Hydrogen and magnesium in GaN: recovering growth equilibria from composition readings

1. Two growths and three readings

Two layers of Mg-doped GaN are grown at the same temperature, with the same chemical activities of gallium, nitrogen and magnesium.

Reference growth: the nitrogen source contains no hydrogen.
Hydrogen growth: nitrogen is the carrier gas, and ammonia supplies the reactive nitrogen. Ammonia that decomposes releases hydrogen, so hydrogen can enter the crystal.

After cooling, the total concentrations of Mg and H atoms are read. These values were made for this exercise and rounded as data are:

Mg in the reference growth: X₀ = 6.15 × 10¹⁸ cm⁻³
Mg in the hydrogen growth: X = 2.06 × 10¹⁹ cm⁻³
H in the hydrogen growth: Y = 1.88 × 10¹⁹ cm⁻³

Each reading has a relative standard error s = 2 %, rounding included, and the three errors are independent.

The task is to find how strongly the crystal takes up magnesium and hydrogen at the growth temperature, and how well the readings fix the answers.

STOP AND PREDICT. The hydrogen growth holds more Mg, although the Mg activity was the same. Which quantity inside the crystal could carry the influence of hydrogen over to magnesium?

Answer: the hole concentration. Both dopants exchange charge with the same holes, as the next section shows.

2. The model

Let p and n be the hole and electron concentrations at the growth temperature. Square brackets denote concentrations. The premises are:

(a) The crystal is in equilibrium with its surroundings during growth, and carriers and dopants are dilute enough for mass-action laws with constant coefficients.
(b) At the growth temperature all Mg is present as ionised acceptors Mg⁻ on gallium sites, and all H as interstitial H⁺. Other charged defects are left out of the model.
(c) Cooling changes neither the total Mg nor the total H. Pairing of Mg with H during cooling is allowed, since the readings count atoms.

Magnesium enters by the reaction

Mg(gas) + N(gas) ⇌ Mg⁻ + N(on its lattice site) + h⁺.

At fixed activities its mass-action law is [Mg⁻] p = A, or

[Mg⁻] = A/p.

Hydrogen enters by ½ H₂ + h⁺ ⇌ H⁺. At fixed hydrogen activity this gives

[H⁺] = B p.

A has the unit cm⁻⁶ and B is a pure number. The reference growth has B = 0. Electrons and holes obey np = nᵢ², where nᵢ is the intrinsic concentration at the growth temperature.

The unknowns are therefore A, B and nᵢ.

STOP AND PREDICT. Write the neutrality condition and solve it for p before reading on.

Positive charge equals negative charge:

p + [H⁺] = n + [Mg⁻]
p + B p = nᵢ²/p + A/p.

Multiplying by p and taking the positive root gives

p = √[(A + nᵢ²)/(1 + B)].

For the reference growth, p₀ = √(A + nᵢ²). Hence

p₀/p = √(1 + B).

Since [Mg⁻] = A/p with the same A in both growths,

X/X₀ = p₀/p = √(1 + B).

Hydrogen raises the Mg concentration and lowers the growth-temperature hole concentration by the same factor. The sum A + nᵢ² has cancelled, so this holds for any ratio of A to nᵢ². If A ≫ nᵢ², the concentrations themselves also simplify, to X₀ = √A and X = √[A(1 + B)].

3. Inverting the readings

STOP AND PREDICT. Which of the three unknowns can be found from the two Mg readings alone?

Answer: B, because the ratio X/X₀ contains neither A nor nᵢ.

Step 1. The enhancement factor is X/X₀ = 3.35, so

B = (X/X₀)² − 1 = 10.2.

Step 2. The hydrogen reading now gives the hole concentration during the hydrogen growth:

p = Y/B = 1.84 × 10¹⁸ cm⁻³.

Without hydrogen it was larger by the enhancement factor:

p₀ = p X/X₀ = 6.16 × 10¹⁸ cm⁻³.

Step 3. The magnesium law gives

A = X p = XY/B = 3.79 × 10³⁷ cm⁻⁶.

Step 4. For nᵢ, define the ratio ξ = nᵢ²/A. The reference growth has X₀ = A/√(A + nᵢ²), so X₀² = A/(1 + ξ). Therefore

ξ = A/X₀² − 1 = 0.0019.

Check the solution in the neutrality condition of the hydrogen growth. The positive charge is p + Y = 2.064 × 10¹⁹ cm⁻³. The negative charge is X + ξA/p = 2.064 × 10¹⁹ cm⁻³. The two agree.

Three readings have given three parameters. Whether each parameter is well determined is a separate question.

4. How errors carry through

Let m₀, m and y be the small relative errors of X₀, X and Y. Terms of second order in them are dropped. Each has standard deviation s, and independence means that the squares of their contributions add.

Error of B. Differentiating 1 + B = (X/X₀)² gives

dB = 2(1 + B)(m − m₀).

The difference m − m₀ has standard deviation √2 s, so

σ(B) = 2√2 (1 + B) s = 0.63.

STOP AND PREDICT. Suppose X alone were raised by 2 %. By how much would B change?

The linear rule gives 2(1 + B)s = 0.449. Repeating the inversion with the raised reading gives (1 + B)[(1 + s)² − 1] = 0.453. The difference is the dropped term (1 + B)s².

Error of p. It is convenient to define

g = 2(1 + B)/B = 2 + 2/B,

so that dB/B = g(m − m₀). From p = Y/B,

dp/p = y − g m + g m₀,
σ(p)/p = s √(1 + 2g²) = 6.5 %.

Error of A. From A = Xp, one further m is added:

dA/A = y + (1 − g)m + g m₀,
σ(A)/A = s √[1 + (g − 1)² + g²] = 5.4 %.

STOP AND PREDICT. Which reading contributes most to the error of A?

Answer: the reference reading X₀. For positive B its coefficient g exceeds 2, and it is larger than both g − 1 and 1. With equal relative errors, an improved reference reading therefore removes the largest share of the variance.

Error of ξ. Since 1 + ξ = A/X₀², subtract 2m₀ from dA/A and use g − 2 = 2/B:

dξ/(1 + ξ) = y − (1 + 2/B)m + (2/B)m₀,
σ(ξ) = (1 + ξ)s √[1 + (1 + 2/B)² + (2/B)²] = 0.031.

The estimate ξ = 0.0019 is smaller than this standard error. The readings are thus compatible with ξ = 0, and they do not resolve nᵢ. They do limit it: at two standard errors above the estimate, ξ = 0.065. With A at its inferred value this corresponds to

nᵢ = √(ξA) = 1.6 × 10¹⁸ cm⁻³.

A larger nᵢ would lie outside the two-standard-error interval.

5. A tempting shortcut

Suppose the reference growth had not been made. The hydrogen growth alone gives

Y/X = Bp²/A = (1 + ξ)B/(1 + B).

If ξ is set to zero, this can be solved for B. Call the result B′:

B′ = Y/(X − Y) = 10.4.

STOP AND PREDICT. X and Y are close together. Will B′ be more or less precise than the B found from the two Mg readings?

Write q = Y/X, so that B′ = q/(1 − q). Differentiation gives

dB′/B′ = (dq/q)/(1 − q) = (1 + B′)(y − m),

because 1/(1 − q) = 1 + B′. Hence

σ(B′) = √2 B′(1 + B′)s = 3.4.

This is larger than σ(B) = 0.63. At a common value of B the ratio of the two standard errors is

σ(B′)/σ(B) = √2 B(1 + B)s / [2√2 (1 + B)s] = B/2.

With equal relative errors, the Mg ratio is the more precise route when B > 2, and the shortcut is the more precise one when B < 2. The reason lies in the saturation of Y/X: for ξ = 0 it approaches 1 as B grows, while X/X₀ continues to rise as √(1 + B).

The Mg ratio becomes more precise as B grows, while the shortcut becomes less precise, and the two curves cross at B = 2. Plotted are the relative standard errors σ(B)/B and σ(B′)/B′ at a common value of B, with ξ = 0 and s = 2 % for every reading. At the inferred B = 10.2, marked by the vertical line, the shortcut has clearly the larger error.

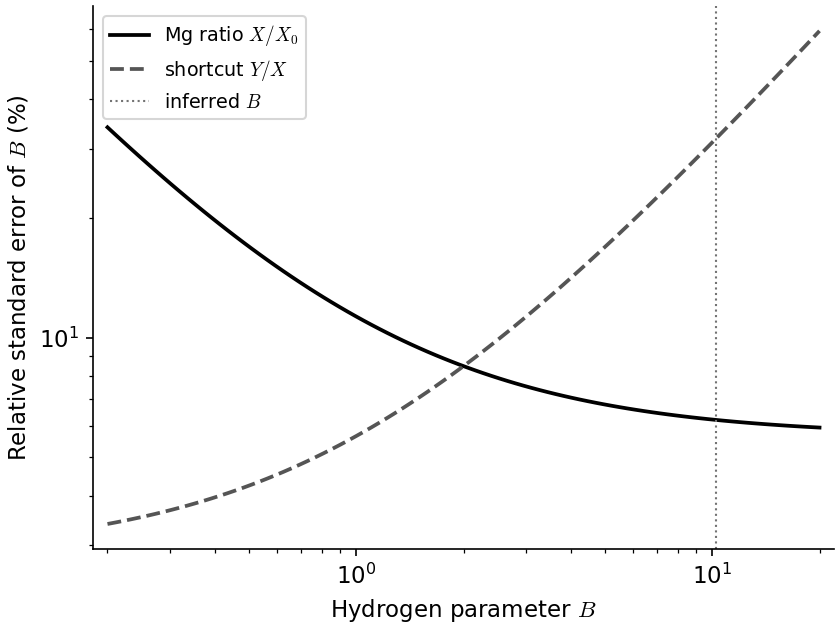

The shortcut also depends on nᵢ. Inserting the full expression for Y/X into B′ gives

B′ = B(1 + ξ)/(1 − Bξ).

For 0 < ξ < 1/B the numerator exceeds B and the denominator lies between 0 and 1, so B′ is too large. The same formula shows that B′ = B when ξ = 0. Agreement between the two routes is thus the test of ξ = 0 from section 4 in another form, and adds no independent evidence.

6. A shared calibration error

So far the errors were independent. Now suppose instead that both Mg readings are too high by the same factor k = 1.05, while the hydrogen reading is correct.

STOP AND PREDICT. Which inferred quantities must be corrected?

The ratio X/X₀ is unchanged, so B is unchanged. Then p = Y/B is unchanged too. A = Xp was too high by the factor k, and its corrected value is

A/k = 3.61 × 10³⁷ cm⁻⁶.

In 1 + ξ = A/X₀², the numerator was too high by k and the denominator by k². The corrected ratio is

ξ = k(1 + ξ_read) − 1 = 0.052,

where ξ_read is the value from section 3. A calibration error shared by the Mg readings can thus hide or imitate a contribution from nᵢ, while it leaves the hydrogen parameter B untouched.

7. The inferred parameters

With the independent errors of section 4, the results are:

Enhancement of Mg by hydrogen: X/X₀ = 3.35 ± 0.095
Hydrogen parameter: B = 10.2 ± 0.63
Magnesium parameter: A = (3.79 × 10³⁷ ± 2.0 × 10³⁶) cm⁻⁶
Holes during the hydrogen growth: p = (1.84 × 10¹⁸ ± 1.2 × 10¹⁷) cm⁻³
Intrinsic contribution: ξ = nᵢ²/A = 0.0019 ± 0.031, compatible with zero

The first line follows from d(X/X₀)/(X/X₀) = m − m₀, which gives a relative standard error of √2 s.

The parameters describe one mechanism. Positive hydrogen takes over part of the charge balance that holes would otherwise provide. The hole concentration falls by √(1 + B), and the law [Mg⁻]p = A then requires the Mg concentration to rise by the same factor.